# From a screening shell to europium levels in a band gap

## Conventions and premises

I measure one-electron energies from an electron at rest in vacuum, so a bound level is negative. The elementary charge is $e>0$, and I abbreviate $k=e^2/(4\pi\varepsilon_0)$, which is 14.40 eV Å. The index $Q$ is the ionic charge: $Q=2$ stands for Eu²⁺, taken as $4f^7$, and $Q=3$ for Eu³⁺, taken as $4f^6$.

Removing a 4f electron from the free ion costs $I_Q$. A host displaces the level by the chemical shift $\Delta_Q$, so the level in the host is

$$E_Q=-I_Q+\Delta_Q. \tag{1}$$

For my model ion I assume $I_2$ = 24.92 eV and $U_0\equiv I_3-I_2$ = 18.05 eV. Every result that rests on these or on later assumed parameters belongs to the model.

I start from four premises.

1. The host acts on the 4f electron through a screening charge $-Qe$ at a distance $R_Q$ from the nucleus. This charge is held fixed when I compute the shift, and the rest of the host adds no potential relative to vacuum.
2. The 4f density lies inside $R_Q$.
3. I identify $E_Q$ with the energy change when an electron from vacuum is added to the ion of charge $Q+1$ in the host and the surroundings relax. The dopants are far enough apart not to interact.
4. The more highly charged ion holds its screening charge at least as close: $R_3\le R_2$.

## Problem 1. The shift produced by the screening charge

*Find $\Delta_Q$ for a uniform spherical shell. Show that point charges at the same distance give the same mean shift. Find the correction when part of the 4f density lies outside the shell.*

**Solution.** I put the electron at radius $r$, write $R$ for the shell radius, and let $u$ be the cosine of the angle between the electron and an element of the shell. Electron and shell are both negative, so their potential energy is positive:

$$V(r)=\frac{Qk}{2}\int_{-1}^{1}\frac{du}{\sqrt{r^2+R^2-2rRu}}=Qk\,\frac{r+R-|r-R|}{2rR}=\frac{Qk}{\max(r,R)}. \tag{2}$$

Inside the shell $V$ is constant. Under premise 2 its expectation value is therefore independent of the shape of the orbital:

$$\Delta_Q=\frac{Qk}{R_Q}=\frac{Qe^2}{4\pi\varepsilon_0R_Q}. \tag{3}$$

The level rises, and the binding energy $-E_Q$ falls by this amount.

Next I replace the shell by point charges $-z_je$ at distance $R$, with $\sum_j z_j=Q$, and average the first-order shift over seven 4f orbitals that share one radial function. By Unsöld's theorem,

$$\sum_{m=-3}^{3}|Y_{3m}|^2=\frac{7}{4\pi},$$

the averaged density is spherical. Its interaction with each point charge is the angular integral of Eq. (2) with $z_j$ in place of $Q$. The sum over $j$ restores Eq. (3), which thus gives the shift of the mean orbital energy whatever the directions of the charges.

To test premise 2, I let the normalised radial probability $p(r)$ extend beyond $R$. First-order perturbation theory with Eq. (2) gives

$$\langle V\rangle=\frac{Qk}{R}(1-\xi),\qquad \xi=\int_R^\infty p(r)\left(1-\frac{R}{r}\right)dr.$$

For a nodeless 4f function I take $p\propto r^8e^{-9r/\bar r}$, whose mean radius is $\bar r$. With $t=9r/\bar r$ the probability becomes $t^8e^{-t}dt/8!$, and

$$\xi=\frac{\Gamma(9,x)-x\,\Gamma(8,x)}{8!},\qquad x=\frac{9R}{\bar r}, \tag{4}$$

where $\Gamma(s,x)$ is the upper incomplete gamma function. I evaluate this in Problem 7, once the radii are known.

## Problem 2. What the Coulomb energy fixes

*Define $U=E_2-E_3$. Give its meaning, use it to eliminate the size of the screening shell, and decide whether it determines $E_2$.*

**Solution.** By premise 3, taking an electron from one Eu³⁺ to vacuum costs $-E_3$, and adding it to a distant Eu³⁺ costs $E_2$. Hence $U$ is the energy of the reaction 2 Eu³⁺ → Eu²⁺ + Eu⁴⁺. Subtracting Eq. (1) for the two charges gives

$$U=U_0-(\Delta_3-\Delta_2)=U_0-\frac{3k}{R_3}+\frac{2k}{R_2}. \tag{5}$$

I introduce the dimensionless quantity

$$\eta=\frac{\Delta_3}{\Delta_2}-1=\frac{3R_2}{2R_3}-1. \tag{6}$$

Equation (5) then reads $U_0-U=\eta\Delta_2$. Premise 4 means $\eta\ge 1/2$, and $\Delta_2$ is positive, so the host lowers $U$ below its free-ion value. Solving for the shift,

$$\Delta_2=\frac{U_0-U}{\eta},\qquad E_2=-I_2+\frac{U_0-U}{\eta}. \tag{7}$$

The overall size of the shells has dropped out, but the ratio of their radii remains: Eq. (5) is one equation for two lengths.

To see how much this matters I take $U$ = 7.1 eV. Equal radii give $\eta=1/2$ and $E_2$ = -3.02 eV. A ratio $R_2/R_3$ = 1.05 gives $\eta$ = 0.575 and $E_2$ = -5.88 eV. Both choices reproduce the same $U$, yet their levels differ by 2.86 eV. I need one more relation to determine $E_2$.

## Problem 3. Closing the model

*Let $\eta$ depend linearly on $U$. Find both levels and both radii as functions of $U$, and the range of $U$ allowed by the premises.*

**Solution.** My fifth premise is

$$\eta=a-bU, \tag{8}$$

with the same constants in every host. I assume $a$ = 0.777 and $b$ = 0.0353 eV⁻¹. Problem 2 showed that the electrostatics leaves $\eta$ free, so Eq. (8) is an independent postulate. Inserting it in Eq. (7) gives

$$\boxed{E_2=-I_2+\frac{U_0-U}{a-bU}},\qquad E_3=E_2-U. \tag{9}$$

With the assumed constants, and with $E_2$ and $U$ in eV, this is

$$E_2=-24.92+\frac{ 18.05-U }{ 0.777-0.0353\,U }.$$

Equation (3) gives $R_2=2k/\Delta_2$, and Eq. (6) gives $R_3=3R_2/[2(1+\eta)]$. Therefore

$$R_2=\frac{2k\eta}{U_0-U},\qquad R_3=\frac{3k\eta}{(1+\eta)(U_0-U)}. \tag{10}$$

As a check I put these back into Eq. (5):

$$\frac{3k}{R_3}-\frac{2k}{R_2}=(U_0-U)\,\frac{(1+\eta)-1}{\eta}=U_0-U.$$

I consider hosts with positive $U$. Premise 4 requires $a-bU\ge 1/2$, so the range is

$$0<U\le U_{\max}=\frac{a-1/2}{b}. \tag{11}$$

Here $U_{\max}$ = 7.85 eV, which is below $U_0$. Throughout this range the numerator and denominator in Eq. (9) are positive, and both radii are finite and positive. At $U_{\max}$ the two radii coincide.

## Problem 4. How the levels respond

*Find how $E_2$ and $E_3$ change from host to host. Then find the effect of an error in the ratio of radii at fixed $U$.*

**Solution.** Differentiating Eq. (9), I find that the terms proportional to $U$ cancel in the numerator:

$$s\equiv\frac{dE_2}{dU}=\frac{-(a-bU)+b(U_0-U)}{(a-bU)^2}=-\frac{a-bU_0}{\eta^2},\qquad \frac{dE_3}{dU}=s-1. \tag{12}$$

The constant $a-bU_0$ = 0.140 is positive. Both levels therefore fall as $U$ grows, and by Eqs. (1) and (3) both radii increase. Since $\eta\ge 1/2$, the magnitude of $s$ is at most $4(a-bU_0)$ = 0.559. This is less than one, so the Eu²⁺ level moves more slowly than $U$, while the Eu³⁺ level moves faster than $U$.

For two hosts A and B, I bring the fractions of Eq. (9) to a common denominator:

$$E_2^{\mathrm B}-E_2^{\mathrm A}=-\frac{(a-bU_0)(U_{\mathrm B}-U_{\mathrm A})}{\eta_{\mathrm A}\,\eta_{\mathrm B}}. \tag{13}$$

Three model hosts within the range (11) give these values:

| $U$ (eV) | $\eta$ | $E_2$ (eV) | $E_3$ (eV) | $R_2$ (Å) | $R_3$ (Å) |
|---|---|---|---|---|---|
| 5.5 | 0.583 | -3.39 | -8.89 | 1.338 | 1.267 |
| 6.5 | 0.548 | -3.83 | -10.33 | 1.365 | 1.323 |
| 7.5 | 0.512 | -4.32 | -11.82 | 1.398 | 1.387 |

From the first row to the last, $E_2$ falls by 0.94 eV. With equal radii, Eq. (7) would have slope $-2$ and the fall would be 4.00 eV. The decrease of $\eta$ with $U$ offsets part of the decrease of the numerator.

How much does the closure (8) change the dependence of $E_2$ on $U$? With $I_2$, $U_0$, $a$ and $b$ at their assumed values, I plot Eq. (9) together with Eq. (7) for equal radii and for a fixed ratio $R_2/R_3$ = 1.05. Both fixed ratios give steep straight lines, while Eq. (9) falls much more slowly and meets the equal-radii line at $U_{\max}$ = 7.85 eV, beyond which it violates premise 4.

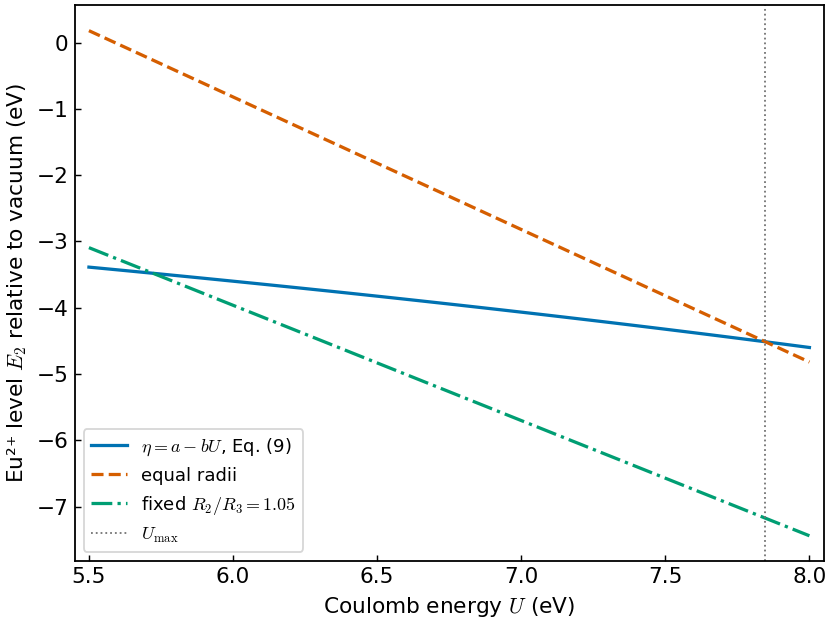

For the second question I write $\rho=R_2/R_3$. Equation (6) gives $d\eta=(1+\eta)\,d\rho/\rho$, and Eq. (7) gives $\partial E_2/\partial\eta=-\Delta_2/\eta$ at fixed $U$. To first order,

$$dE_2=-\Delta_2\,\frac{1+\eta}{\eta}\,\frac{d\rho}{\rho}. \tag{14}$$

A fractional error in $\rho$ is thus multiplied by an energy larger than the whole chemical shift.

## Problem 5. The valence-band top from the charge-transfer band

*In the charge-transfer transition an electron passes from the valence band to Eu³⁺, leaving Eu²⁺ and a neighbouring hole. Relate the energy of this band to $E_2$ and to the valence-band top $E_V$.*

**Solution.** I take the electron to start at the valence-band top and to end in the ground state of Eu²⁺. I reach the relaxed final state in three steps.

- Removing the electron from the valence-band top to vacuum costs $-E_V$.
- Adding it to Eu³⁺ and letting the surroundings relax costs $E_2$.
- Bringing the hole next to the Eu²⁺ releases a binding energy $W$.

The relaxed states therefore differ by

$$E_{00}=E_2-E_V-W.$$

For the band shape I assume one harmonic mode with the same quantum $\hbar\omega$ in both states, zero temperature, and a transition moment independent of the coordinate (the Condon approximation). In the dimensionless coordinate $q$ the two potentials are $\tfrac12\hbar\omega q^2$ and $E_{00}+\tfrac12\hbar\omega(q-q_0)^2$. Their zero-point energies are equal, so the vibronic lines lie at $E_{00}+n\hbar\omega$. The Franck–Condon weights of the displaced oscillator are

$$w_n=e^{-S}\frac{S^n}{n!},\qquad S=\frac{q_0^2}{2}.$$

I define $E_{\mathrm{CT}}$ as the centroid of these weights. They sum to one and obey $nw_n=Sw_{n-1}$, so the mean of $n$ is $S$. With the relaxation energy $\lambda=S\hbar\omega$,

$$E_{\mathrm{CT}}=E_{00}+\lambda=E_2-E_V-W+\lambda.$$

This equals the vertical separation of the two potentials at $q=0$. Solving for the band edge,

$$E_V=E_2-E_{\mathrm{CT}}+\delta,\qquad \delta=\lambda-W. \tag{15}$$

Relaxation raises the absorption energy and binding of the hole lowers it. My sixth premise is that they cancel, $\delta=0$, which gives

$$\boxed{E_V=E_2-E_{\mathrm{CT}}}. \tag{16}$$

The charge-transfer band of Eu³⁺ thus locates the level of Eu²⁺, the ion that the transition creates.

## Problem 6. Position in the gap and charge state

*Given the gap $E_g$, locate both levels relative to the band edges. Find the stable charge state as a function of the electron chemical potential $\mu$.*

**Solution.** I define $E_g$ as the energy needed to create an electron and a hole far apart, so the conduction-band bottom is $E_C=E_V+E_g$. Keeping $\delta$ for the moment, I get from Eq. (15) and $E_3=E_2-U$

$$E_2-E_V=E_{\mathrm{CT}}-\delta,\qquad E_C-E_2=E_g-E_{\mathrm{CT}}+\delta,\qquad E_3-E_V=E_{\mathrm{CT}}-U-\delta. \tag{17}$$

None of $I_2$, $U_0$, $a$ and $b$ appears here. These four constants place the whole scheme against the vacuum level, while $E_{\mathrm{CT}}$, $U$, $E_g$ and $\delta$ fix its internal spacings. For $\delta=0$, the Eu²⁺ level lies in the gap when $0<E_{\mathrm{CT}}<E_g$, and the Eu³⁺ level lies in the gap when $U<E_{\mathrm{CT}}<U+E_g$.

For the charge state I compare Eu²⁺, Eu³⁺ and Eu⁴⁺ at zero temperature. Turning Eu³⁺ into Eu²⁺ with an electron from the reservoir costs $E_2-\mu$. Turning it into Eu⁴⁺ by giving an electron to the reservoir costs $\mu-E_3$. Both costs are positive when

$$E_3<\mu<E_2. \tag{18}$$

Eu³⁺ is therefore stable in a window of width $U$, with Eu²⁺ stable above it and Eu⁴⁺ below it.

## Problem 7. A model host of the YPO₄ kind

*Represent YPO₄ by a model insulator with the given value $U$ = 7.1 eV, an assumed charge-transfer energy of 5.5 eV and an assumed gap of 9.0 eV. Build its level scheme, test premise 2, and find which conclusions survive changes in $U$, $\rho$ and $\delta$.*

**Solution.** The given $U$ lies in the range (11). Equation (8) gives $\eta$ = 0.5264, and $U_0-U$ = 10.95 eV. The shifts are then $\Delta_2$ = 20.80 eV and $\Delta_3=(1+\eta)\Delta_2$ = 31.75 eV. Equation (10) gives $R_2$ = 1.384 Å and $R_3$ = 1.360 Å.

Equations (9) and (16) now give the scheme:

| Level | Relative to vacuum (eV) | Relative to $E_V$ (eV) |
|---|---|---|
| Conduction-band bottom $E_C$ | -0.62 | 9.00 |
| Eu²⁺ level $E_2$ | -4.12 | 5.50 |
| Valence-band top $E_V$ | -9.62 | 0 |
| Eu³⁺ level $E_3$ | -11.22 | -1.60 |

To test premise 2, I assume a mean 4f radius $\bar r$ = 0.5 Å for both ions. At the radii just found, Eq. (4) reduces $\Delta_2$ by 0.085 meV and $\Delta_3$ by 0.18 meV. Both corrections are below 1 meV, smaller than the last digit of the table.

Equation (12) gives $s$ = −0.505. To first order, raising $U$ by 0.1 eV at fixed $E_{\mathrm{CT}}$ and $E_g$ lowers $E_2$, $E_V$ and $E_C$ by 0.050 eV and lowers $E_3$ by 0.15 eV.

By Eq. (14), raising $\rho$ by 1 % at fixed $U$ lowers all four energies by 0.60 eV to first order. This exceeds the effect of the change in $U$ just considered, but it leaves every spacing in Eq. (17) unchanged.

A nonzero $\delta$ moves both band edges by $\delta$ and leaves the two europium levels in place. By Eq. (17), the Eu³⁺ level stays below the valence-band top for $\delta>E_{\mathrm{CT}}-U$, and the Eu²⁺ level stays in the gap for $E_{\mathrm{CT}}-E_g<\delta<E_{\mathrm{CT}}$. Since $E_g>U$ here, the order $E_3<E_V<E_2<E_C$ holds for $\delta$ between -1.6 eV and 5.5 eV.

With $\delta=0$, the model host has its Eu²⁺ level at -4.12 eV and its valence-band top at -9.62 eV relative to vacuum. The Eu²⁺ level lies in the gap, 3.5 eV below the conduction band, and the Eu³⁺ level lies 1.6 eV below the valence-band top. By Eq. (18), Eu⁴⁺ is not stable for any $\mu$ in the gap, and the dopant changes from Eu³⁺ to Eu²⁺ when $\mu$ rises through $E_V$ + 5.5 eV.